# Residual entropy of a spin-1 dot: changing channels and spin

**Question.** A GaAs dot, modelled as a pure spin $S=1$, couples to one screening channel. How does its residual entropy respond when we open more channels, change the spin or double the exchange?

## Model

Represent the spin by $n_b=2S=p_0N$ Schwinger bosons $b_\alpha$ with $N$ flavours, coupled to $K=\gamma N$ channels:

$$H=H_{\rm leads}+\frac JN\sum_{i\alpha\beta}\Big(b^\dagger_\alpha b_\beta-\frac{n_b}{N}\delta_{\alpha\beta}\Big)c^\dagger_{i\beta}c_{i\alpha}.$$

Here $c_{i\alpha}$ removes an electron of channel $i$ at the dot. We assume equal couplings $J>0$, wide flat bands, no potential scattering and no magnetic field, and take $T\to0$ after making the leads infinite. In units of $k_B$, the impurity entropy is $S_{\rm imp}=\ln g$, and $s=\lim_{N\to\infty}S_{\rm imp}/N$ at fixed $p_0,\gamma$. Our dot has $N=2$, $n_b=2$, $K=1$.

## Three regimes

**Underscreening, $p_0>\gamma$.** By the Nozières–Blandin strong-coupling argument, each channel binds one hole into a singlet with one boson. The remaining $m=n_b-K$ bosons form a free spin. Counting their states and applying Stirling's formula with $p=p_0-\gamma$ gives

$$g=\binom{N+m-1}{m},\qquad s=(1+p)\ln(1+p)-p\ln p.$$

Since $ds/dp=\ln(1+1/p)>0$, adding bosons raises the entropy and adding channels lowers it.

**Exact screening, $p_0=\gamma$.** No boson remains, so $g=1$ and $s=0$. Each channel's hole is shared among $N$ flavours, so the Friedel sum rule gives a phase shift of magnitude $\pi/N$, modulo $\pi$.

**Overscreening, $p_0<\gamma$.** The Affleck–Ludwig fusion rule for equivalent channels with $n_b\le K$ gives

$$g=\prod_{j=1}^{n_b}\frac{\sin[(N+j-1)\theta]}{\sin j\theta},\qquad\theta=\frac{\pi}{N+K}.$$

With $x=j/N$, the sum in $\ln g$ becomes an integral:

$$s=\int_0^{p_0}\ln\frac{\sin[\pi(1+x)/(1+\gamma)]}{\sin[\pi x/(1+\gamma)]}\,dx.$$

Because $u\cot u$ decreases on $(0,\pi)$, each factor of $g$ grows as $\theta$ falls. Here adding channels raises the entropy.

## Predictions by reasoning

The dot starts with one unscreened boson: a doublet with entropy $\ln2$.

- **Second channel, or spin lowered to 1/2.** Either change makes $n_b=K$. The whole $\ln2$ is lost, and the singlet scatters with phase shift $\pi/2$.
- **Spin raised to 3/2.** Two bosons remain. The doublet becomes a triplet, and the entropy rises by $\ln(3/2)$.
- **Three or five channels.** For $N=n_b=2$ the product reduces to $g=1+2\cos[2\pi/(K+2)]$, which climbs from 1 at $K=2$ to the starting value 2 at $K=4$. Three channels therefore lower the entropy, and five raise it.
- **Doubled exchange.** No expression for $g$ contains $J$, so the residual entropy is unchanged.

## Calculation

The starting entropy is 0.693 from the state count. The large-$N$ estimate $Ns$, evaluated at $N=2$, $p_0=1$, $\gamma=1/2$, is 1.910. The changes from these values are:

| Change | $p_0$ | $\gamma$ | Screening | $\Delta\ln g$ at $N=2$ | Large-$N$ estimate $2\Delta s$ |
|---|---|---|---|---|---|
| Two channels | 1 | 1 | exact | -0.693 | -1.910 |
| Spin 1/2 | 1/2 | 1/2 | exact | -0.693 | -1.910 |
| Spin 3/2 | 3/2 | 1/2 | under | +0.405 | +0.863 |
| Three channels | 1 | 3/2 | over | -0.212 | -0.439 |
| Five channels | 1 | 5/2 | over | +0.116 | +0.274 |

In all five cases the large-$N$ estimate has the predicted sign and exceeds the $N=2$ change in size by a factor between 2 and 3.

The entropy climbs from zero at exact screening, $K=2$, and passes its one-channel value between three and five channels, both in the $N=2$ result $\ln g$ and in the larger estimate $Ns$. The curves treat $K$ as continuous through the overscreened regime at fixed $N=n_b=2$, and the horizontal lines mark the starting values 0.693 and 1.910.

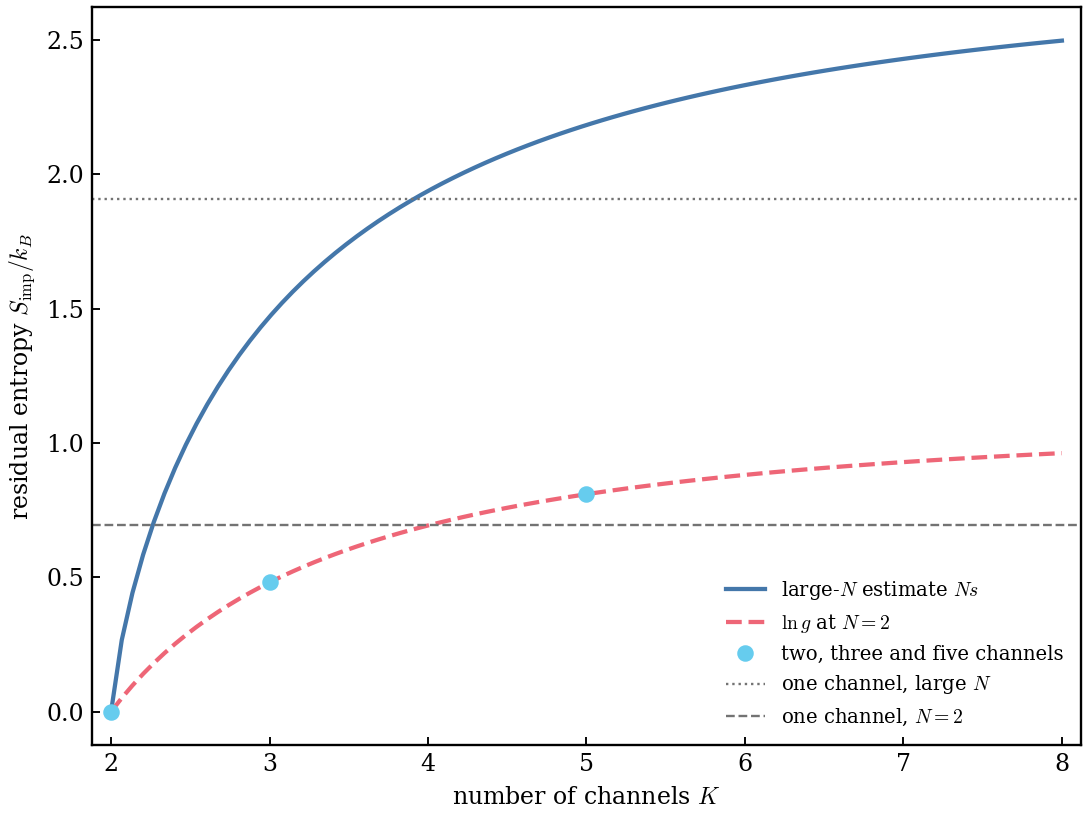

